**Examiner.** A p-type semiconductor with $10^{17}$ acceptors per cm³ is held at 300 K. We computed its quasi-static capacitance $C$, without noise and with classical carriers, at 41 surface potentials $\psi_s$ from 0.078 to 0.756 V. A straight line is fitted to $1/C^2$ against $\psi_s$, all points weighted equally. Where should it meet the $\psi_s$ axis?

**Student.** At $kT/q$. In a well-developed depletion layer $1/C^2\propto\psi_s-kT/q$, because the holes spilling into the layer's inner edge take $kT/q$ off the effective potential.

**Examiner.** Here is where it does meet the axis, after some points have been thrown away.

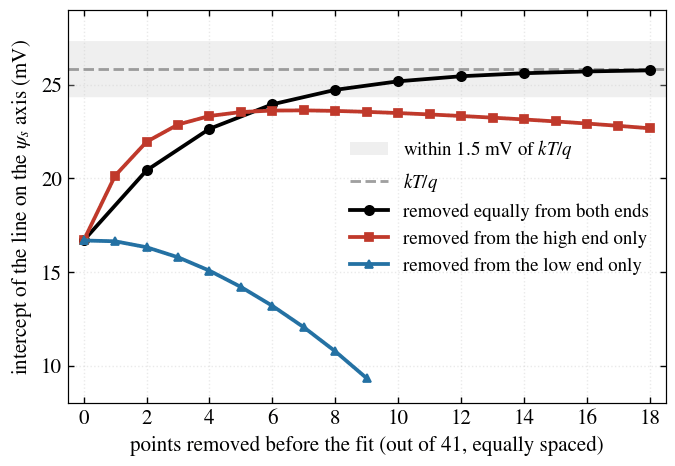

**Examiner.** Suppose you use this intercept to fix the zero of your potential scale, and you can tolerate an error of 1.5 mV. Does the full data set serve?

**Student.** No. All three curves start from the same marker at the left, about 9 mV below the dashed line. That error would pass straight into my zero.

**Examiner.** Then you must discard points. At the lowest potential, leftover holes raise $1/C^2$ by 14% above the ideal line. At the highest, electrons gathering at the surface lower it by 9%. Which end do you cut first?

**Student.** The low end, since its deviation is larger.

**Examiner.** Follow the blue triangles.

**Student.** They go down, away from the dashed line, and ever more steeply. Cutting the low end makes the intercept worse.

**Examiner.** So what does the fit respond to, if not percentages?

**Student.** To heights. Let me measure $1/C^2$ in units where the ideal line is $\psi_s/(kT/q)-1$. With $kT/q=25.85$ mV, the lowest point should stand at $78/25.85-1\approx2.0$, and 14% of that is 0.28. The highest should stand at $756/25.85-1\approx28.2$, and 9% of that is 2.5. The sag at the top is about nine times the lift at the bottom.

**Examiner.** And why does blue fall, rather than merely stay put?

**Student.** The sag pulls down the right end of the line, which flattens it, so it reaches the axis too far left. When I remove low points, the same sag acts on a shorter line, and that line must be extrapolated further to reach the axis.

**Examiner.** Good. Now you are allowed to discard four points, no more. Red or black?

**Student.** Red, all four from the top. At four on the horizontal axis the red square lies about 0.7 mV above the black circle. Neither is in the grey band, but red is closer.

**Examiner.** Would you continue with red until you reach the band?

**Student.** I would never get there. The red curve flattens, passes a maximum below the band and drifts down again. Once the sag has gone, the lift at the bottom is still in the data. It raises the left end of the line, which also flattens it and also moves the intercept left. The two errors have the same sign, so they can't be played off against each other. And as I shorten the range from above, the lifted points gain influence.

**Examiner.** Your setting, then, for the 1.5 mV tolerance?

**Student.** Black: the first circle inside the grey band. I read its position on the horizontal axis and take half that number of points from each end.

**Examiner.** Someone with a different number of points will want that in volts.

**Student.** The spacing is $(0.756-0.078)/40=0.017$ V. Moving each end inward by my number of steps leaves a fit from about 0.146 to 0.688 V.

**Examiner.** Why not take the last black circle? It lies almost on the dashed line.

**Student.** Because real data have noise. For $n$ equally spaced points with equal, independent scatter, the uncertainty of the slope goes as $1/\sqrt{n(n^2-1)}$. The last circle leaves 23 points, so compared with all 41 the uncertainty grows by

$$\sqrt{\frac{41\times1680}{23\times528}}\approx2.4 .$$

The black curve is nearly flat on the right, so the last few cuts buy very little accuracy for that price. I would go further right than my first circle only if the tolerance were tighter.

**Examiner.** Say it becomes 0.5 mV.

**Student.** Then the circle must lie above about 25.35 mV. The one at ten is still too low; the one at twelve passes. Six points from each end.

**Examiner.** Last question. You change the instrument, and it now measures at a frequency so high that the electrons can't follow. Do you keep your recipe?

**Student.** The sag at the top was the electrons' response, so it disappears. Only the lift at the bottom remains. The full set should then start much higher than the common marker here, perhaps near the top of the red curve, where the sag had been mostly cut away.

**Examiner.** It starts at about 24 mV.

**Student.** Then I would cut the low end only, and keep the high points for their leverage on the slope. That is the choice I made wrongly at the beginning, and for this instrument it is the right one.